WORKING NOTES: charge equilibrium of 50 keV hydrogen in a carbon foil

The question is what fraction of the beam is ionised inside the foil, and over what depth that fraction settles, for H⁺ and for H⁰ at the entrance.

Premises for everything below:
- The beam energy stays at its entrance value, so every cross section is constant.
- The foil is uniform, with N atoms per volume, and paths are straight.
- I keep H⁺ and H⁰ and leave out H⁻. An entering H⁰ is in its ground state.
- I have no measured cross sections. The foil is a model of carbon with an assumed density N = 10²³ cm⁻³, and every cross section is an assumed one. The numbers belong to this model.

1. WRONG ATTEMPT (the answer in this section is false for the foil)

I start from gas cross sections per target atom. The assumed capture cross section is σc = 1.00 × 10⁻¹⁶ cm², summed over all final levels of H⁰. The assumed loss cross section is σl = 1.2 × 10⁻¹⁶ cm², for H⁰ in its ground state.

(W1) Both are cross sections per atom, so I carry them over to the foil and change N alone.

(W2) With P the ionised fraction and 1 − P the neutral one,

dP/dx = N [σl (1 − P) − σc P].

(W3) The solution for an entrance value P(0) is

P(x) = Pw + [P(0) − Pw] exp(−N x (σc + σl)), Pw = σl/(σc + σl).

The end value and the exponent do not contain P(0). The amplitude does: it is 1 − Pw for H⁺ and −Pw for H⁰.

(W4) Putting in the numbers, I get

Pw = 0.545
Lw = 1/[N (σc + σl)] = 0.455 nm.

Wrong answer: the foil holds an ionised fraction of 0.545, approached over 0.455 nm.

2. THE SYMPTOM

I convert the approach length into a time. The speed follows from the non-relativistic kinetic energy, with the proton mass for both charge states:

v = √(2E/m) = 3.09 × 10⁶ m/s.

The beam crosses Lw in 1.47 × 10⁻¹⁶ s. Some captures end in an excited level, and some collisions lift a ground-state atom into one. The attempt has a single loss cross section for neutrals, the ground-state one, so it treats all these atoms as if they were back in the ground state before their next collision.

I give the excited level an assumed radiative lifetime τ = 2 ns. That is longer than the crossing time by a factor of 1.36 × 10⁷. An excited atom flies a mean distance vτ = 6.19 mm before it radiates, while the whole charge balance is supposed to settle in a fraction of a nanometre. The atoms have no time to do what the attempt demands of them.

3. THE FAULTY LINE

It is (W1). The step from (W2) to (W3) is sound algebra for constant coefficients.

Collisions happen at a rate per length proportional to N. Radiative decay happens at a rate per time, 1/τ, hence at a rate per length 1/(vτ), which does not contain N. If I write this as N d, the decay acts like a cross section

d = 1/(N v τ),

which grows as the target gets thinner. So the gas pair (σc, σl) describes a target in which d outweighs the collision cross sections of the excited atom. It is not a property of the target atom alone.

4. MENDED DERIVATION

I keep the excited atoms as a population of their own, lumped into one level. The fractions are P (ionised), G (ground-state H⁰) and Y (excited H⁰), with P + G + Y = 1.

The assumed cross sections, besides σl, are:
- capture into the ground state, a = 8 × 10⁻¹⁷ cm²
- capture into the excited level, b = 2 × 10⁻¹⁷ cm², so that σc = a + b
- excitation from the ground state, u = 6 × 10⁻¹⁷ cm²
- return to the ground state by collision, q = 5 × 10⁻¹⁷ cm²
- ionisation of the excited atom, σe = 4 × 10⁻¹⁶ cm²

The balance is

dP/dx = N [−σc P + σl G + σe Y]
dG/dx = N [a P − (σl + u) G + (q + d) Y]
dY/dx = N [b P + u G − r Y], r = σe + q + d.

The right-hand sides add up to zero, so the sum of the fractions is conserved.

What happens next to an excited atom is decided by the shares of r. In the foil it is ionised with probability σe/r = 0.889, returned by a collision with probability q/r = 0.111, and it radiates with probability d/r = 3.6 × 10⁻⁸. This is the step the gas values hide.

Eliminating G = 1 − P − Y leaves two equations:

(1/N) dP/dx = σl − (σc + σl) P + (σe − σl) Y
(1/N) dY/dx = u − (u − b) P − (r + u) Y.

The first is the two-state equation plus one term. That term vanishes if there are no excited atoms, or if they are ionised as easily as ground-state ones. In either case the two-state law holds as it stands.

Equilibrium. Setting the first equation to zero gives

P∞ = σl/(σc + σl) + (σe − σl) Y∞/(σc + σl).

Inserting this in the second, also set to zero, gives

Y∞ = (u σc + b σl)/D
D = (σc + σl)(r + u) + (σe − σl)(u − b).

Multiplied out, D is a sum of positive terms:

D = r σl + σe u + r a + b (q + d) + u σc + b σl.

The equilibrium therefore exists and is unique. The error of the gas value is now explicit: it is (σe − σl) Y∞/(σc + σl), proportional to the excited fraction. With σe > σl the gas value of the ionised fraction is too low.

Approach. I let the departures p = P − P∞ and y = Y − Y∞ vary as exp(−N k x). Then

(σc + σl − k) p = (σe − σl) y
(r + u − k) y = −(u − b) p.

A non-zero solution requires

k² − T k + D = 0, T = σc + σl + r + u,

so that

k₁ = [T − √(T² − 4D)]/2, k₂ = [T + √(T² − 4D)]/2.

For the present values T² > 4D, and both roots are real and positive. The approach is a sum of two exponentials:

P(x) = P∞ + A₁ exp(−N k₁ x) + A₂ exp(−N k₂ x).

The amplitudes follow from the entrance value and the entrance slope. The slope is −N σc for H⁺ and +N σl for ground-state H⁰. Hence

H⁺: A₁ = [k₂ (1 − P∞) − σc]/(k₂ − k₁), A₂ = [σc − k₁ (1 − P∞)]/(k₂ − k₁)
H⁰: A₁ = [σl − k₂ P∞]/(k₂ − k₁), A₂ = [k₁ P∞ − σl]/(k₂ − k₁).

The numbers are A₁ = 0.357 and A₂ = 0.0110 for H⁺, and A₁ = −0.875 and A₂ = 0.242 for H⁰. The slow term is present in both cases, so at large depth both beams approach the same P∞ with the same length

L = 1/(N k₁).

The entrance charge state thus drops out of the end value and of the final approach length, as in the two-state law. It remains in the amplitudes.

The direction of the change in L can be read from the equation for k, rewritten for the slow root:

k₁ = σc + σl + (σe − σl)(u − b)/(r + u − k₁).

Here r + u > σc + σl, so r + u exceeds T/2, and k₁ is at most T/2. The denominator is positive. With σe > σl and u > b the slow rate exceeds the gas rate, and the foil settles over a shorter depth than Lw.

5. CHECK: THE SAME ATOMS IN A THIN GAS

The mended equations must return the gas result when N is small. As d → ∞, r and D grow without bound while the numerator of Y∞ stays fixed, so Y∞ → 0 and P∞ → σl/(σc + σl). The denominator r + u − k₁ also grows without bound, so k₁ → σc + σl.

With an assumed gas density of 10¹³ cm⁻³ and every collision cross section unchanged, d is 359 times σe + q. The three-state equations then give P∞ = 0.5458, against 0.5455 from the two-state formula. The formula is right for this gas. Moving its coefficients into the foil is what fails.

6. SIZE OF THE ERROR AT 50 keV

Equilibrium in the model foil:
- ionised fraction: 0.632 mended, 0.545 wrong
- neutral fraction: 0.368 mended, 0.455 wrong
- excited part of the mended neutral fraction: Y∞ = 0.0681
- approach length: 0.376 nm mended, 0.455 nm wrong

The wrong attempt puts the ionised fraction too low by 8.66 percentage points. It overstates the neutral fraction by 23.5 % of its mended value, and the approach length by 20.9 %.

Before equilibrium, at a depth of 0.5 nm, the ionised fractions are:
- H⁺ at the entrance: 0.728 mended, 0.697 wrong
- H⁰ at the entrance: 0.424 mended, 0.364 wrong

How does the ionised fraction settle with depth for each entrance charge state? The plot shows P(x) from the mended and the wrong equations, at 50 keV and N = 10²³ cm⁻³ with the assumed cross sections held fixed. In each treatment the H⁺ and H⁰ curves run together, but the mended pair does so at a higher ionised fraction.

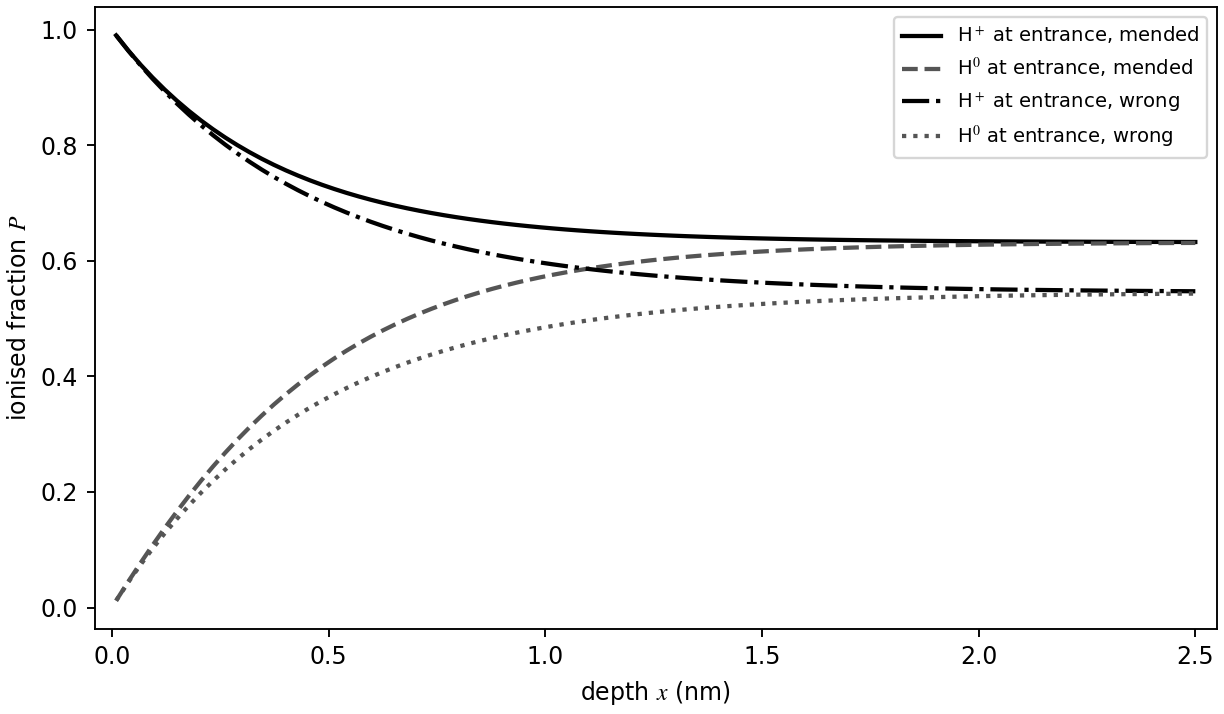

The error carries into the electronic stopping. Let S₊ be the stopping power of the ionised projectile and S₀ that of the neutral one, the same for ground-state and excited atoms. I count the energy lost within each charge state and leave out the energy spent in the charge-changing events. The mean at equilibrium is then

S = P∞ S₊ + (1 − P∞) S₀ = S₊ [ρ + (1 − ρ) P∞], ρ = S₀/S₊.

With an assumed ratio ρ = 0.6, the mended mean is 0.853 S₊ and the wrong one is 0.818 S₊. The gas cross sections lower the mean stopping by 4.06 %. Relative to the mended values, the shift P∞ − Pw enters the neutral fraction with the factor 1/(1 − P∞) and the mean stopping with the smaller factor (1 − ρ)/[ρ + (1 − ρ) P∞], so the stopping error is smaller than the error in the neutral fraction.

7. WHAT I KEEP

For two states with constant coefficients, the ionised fraction relaxes to σl/(σc + σl) as exp(−N x (σc + σl)), with an amplitude set by the entrance charge state. Gas values of σc and σl may be used there if excited atoms decay before their next collision. In the foil they do not, so I use P∞ and k₁ from the three-state balance.